Why the prefactor and activation energy of an Arrhenius calibration move together

A growth simulator in the kinetic regime uses the rate law G = G₀ exp(−E/(k_B T)), with constant prefactor G₀ and activation energy E. The problems below derive how errors in measured rates pass into these two parameters. Each one except the last ends with a question to answer before reading on.

Conventions. Put x = 1/(k_B T), y = ln(G/G_ref) and a = ln(G₀/G_ref), where G_ref = 1 nm/s is a fixed reference rate. There are n measurements, taken at two or more different temperatures:

yᵢ = a − E xᵢ + eᵢ.

The temperatures are free of error. The errors eᵢ are independent, with mean zero and the same variance σ² > 0. Σ runs over the n measurements, x̄ and ȳ are means over them, and

S = Σ(xᵢ − x̄)²,  q = (1/n) Σxᵢ².

A hat marks a least-squares estimate: â for a, Ê for E.

PROBLEM 1. The estimates

Find the â and Ê that minimise Q = Σ(yᵢ − a + E xᵢ)².

Solution. Setting ∂Q/∂a = 0 gives Σ(yᵢ − a + E xᵢ) = 0, hence

â = ȳ + Ê x̄.

Setting ∂Q/∂E = 0 gives Σxᵢ(yᵢ − a + E xᵢ) = 0. With â inserted this becomes

Σxᵢ[(yᵢ − ȳ) + Ê(xᵢ − x̄)] = 0.

The square brackets sum to zero, so xᵢ in front of them may be replaced by xᵢ − x̄. Since Σ(xᵢ − x̄)ȳ = 0 as well,

Ê = −Σ(xᵢ − x̄)yᵢ / S.

The matrix of second derivatives of Q has the positive diagonal entries 2n and 2nq and the determinant 4nS > 0, so this stationary point is the minimum.

Stop and predict: â contains Ê multiplied by x̄. If noise pushes Ê up, which way does that term push â?

PROBLEM 2. The error of the activation energy

Find Var(Ê) and the covariance of ȳ with Ê.

Solution. The term Ê x̄ pushes â up, because x̄ > 0. To see whether ȳ counteracts this, insert the model for yᵢ into Ê. The constant a drops out, the term −E xᵢ returns E, and the rest is

Ê − E = −Σ(xᵢ − x̄)eᵢ / S.

Independent errors add in variance:

Var(Ê) = σ² Σ(xᵢ − x̄)² / S² = σ²/S.

The error of ȳ is (1/n)Σeᵢ. Therefore

Cov(ȳ, Ê) = −(σ²/(nS)) Σ(xᵢ − x̄) = 0.

The mean log rate and the activation energy are uncorrelated, so ȳ does not counteract the push.

Stop and predict: â is the sum of two uncorrelated parts, ȳ and x̄Ê. Which part carries the covariance with Ê?

PROBLEM 3. The correlation

Find Var(â), Cov(â, Ê) and the correlation coefficient ρ of â and Ê.

Solution. The part x̄Ê carries all of it:

Cov(â, Ê) = x̄ Var(Ê) = x̄σ²/S.

The variances of the two parts add:

Var(â) = σ²/n + x̄²σ²/S = σ²(S + n x̄²)/(nS).

Expanding the square in S gives S = n(q − x̄²), so S + n x̄² = nq and

Var(â) = σ²q/S.

Dividing the covariance by both standard deviations gives

ρ = (x̄σ²/S) / √((σ²q/S)(σ²/S)) = x̄/√q.

The noise level σ has cancelled. Repeating every measurement r times leaves x̄ and q unchanged and multiplies S by r. Both variances then fall by the factor r, while ρ stays the same.

Stop and predict: ρ depends on the chosen temperatures alone. What happens to it when they are drawn together?

PROBLEM 4. The narrow window

Let s² = S/n and δ = s/x̄. Express ρ through δ. Then compress the window about its centre, replacing each xᵢ by x̄ + λ(xᵢ − x̄) with 0 < λ ≤ 1, at fixed n and σ.

Solution. From q = x̄² + s²,

ρ = 1/√(1 + δ²) = 1 − δ²/2 + O(δ⁴).

Compression keeps x̄ and turns δ into λδ, so ρ → 1 as λ → 0. It also turns S into λ²S, so the standard deviation of Ê grows as 1/λ. A narrow window thus makes the activation energy less certain and ties the prefactor more tightly to it.

Stop and predict: both parameters can be poorly known while their errors are tied together. Must a rate computed from them be poorly known too?

PROBLEM 5. The predicted rate

Find the variance of the fitted log rate ŷ(x) = â − Êx. Compare it with the value obtained when the covariance is dropped, and find a pair of parameters whose estimates are uncorrelated.

Solution. Inserting â = ȳ + Êx̄ gives ŷ(x) = ȳ − Ê(x − x̄). Its two parts are uncorrelated, so

Var(ŷ) = σ²[1/n + (x − x̄)²/S].

Dropping the covariance would give Var(â) + x²Var(Ê) = σ²(q + x²)/S. This is too large by 2x x̄σ²/S, which is the omitted term 2x Cov(â, Ê).

At x = x̄ the correct variance is σ²/n, whatever the width of the window. This suggests the centred form

G = G* exp[−E(x − x̄)],

where G* is the rate at T* = 1/(k_B x̄). The estimate of ln(G*/G_ref) is ȳ, which Problem 2 showed to be uncorrelated with Ê.

Stop and predict: for five temperatures between 820 K and 900 K, will ρ be nearer to 1/2 or to 1?

PROBLEM 6. Silicon growth from silane

Consider a model reactor that grows silicon from silane at fixed gas composition and pressure. Surface reaction sets the rate, and the Arrhenius law above holds over the whole window. The made-up readings are:

820 K: 0.055 nm/s
840 K: 0.095 nm/s
860 K: 0.17 nm/s
880 K: 0.275 nm/s
900 K: 0.467 nm/s

The standard deviation of each log rate is assumed to be σ = 0.05. Find the parameters, their standard deviations and their correlation. Then find the uncertainty of the rate predicted at 850 K.

Solution. The temperatures give x̄ = 13.51 eV⁻¹ and S = 0.989 eV⁻². Problem 1 then gives

Ê = 1.70 eV,  â = 21.1,  Ĝ₀ = G_ref exp(â) = 1.50 × 10⁹ nm/s.

Problems 2 and 3 give the standard deviations

σ_E = σ/√S = 0.0503 eV,  σ_a = σ√(q/S) = 0.679.

One standard deviation in â multiplies or divides the prefactor by exp(σ_a) = 1.97. The correlation is

ρ = x̄/√q = 0.99946,  1 − ρ = 5.42 × 10⁻⁴.

So ρ is much nearer to 1 than to 1/2.

At 850 K the fitted rate is 0.127 nm/s. With the covariance included, the standard deviation of its logarithm is 0.0235. Without the covariance it would come out as 0.966, larger by a factor of 41.1. The readings fix the rate inside the window far better than they fix the prefactor.

Dropping the covariance overstates the standard deviation of the fitted log rate at every temperature in the window, as the two curves show for the five measurement temperatures above and σ = 0.05. With the covariance included, the standard deviation is smallest at T* and rises towards both ends of the window; without it, the curve is nearly flat and lies far higher throughout.

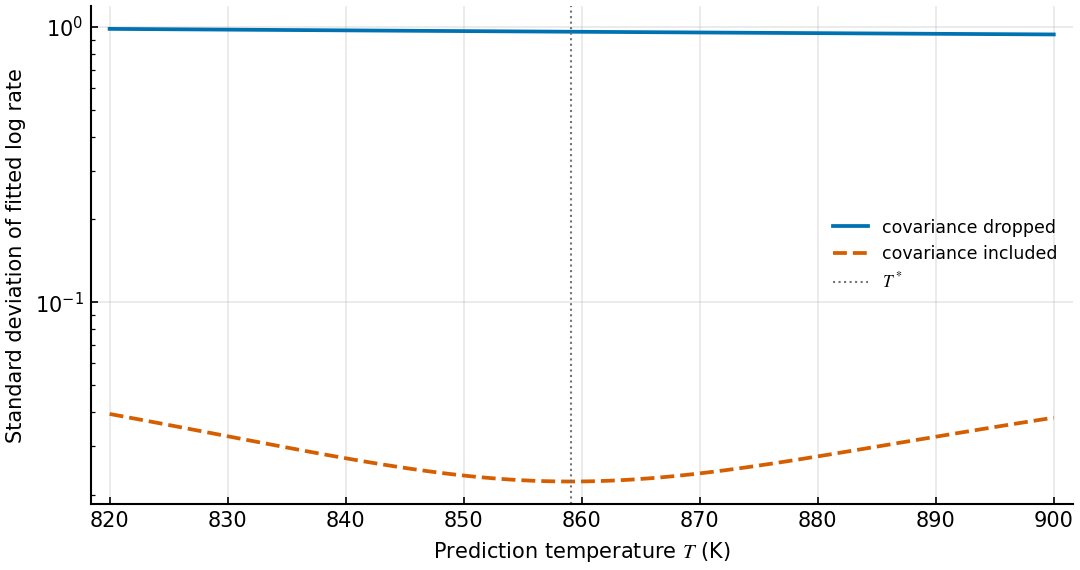

Now halve the window in x about the same x̄, with five measurements and the same σ. Problem 4 with λ = 1/2 doubles σ_E to 0.101 eV and reduces 1 − ρ to 1.35 × 10⁻⁴.

For this model the centre lies at T* = 859.1 K, where the fitted rate is G* = 0.163 nm/s. A simulator that varies its parameters within their errors can draw ln(G*/G_ref) and E with zero covariance. If it draws ln(G₀/G_ref) and E instead, it must include the covariance x̄σ²/S to reproduce the same uncertainty in the rate.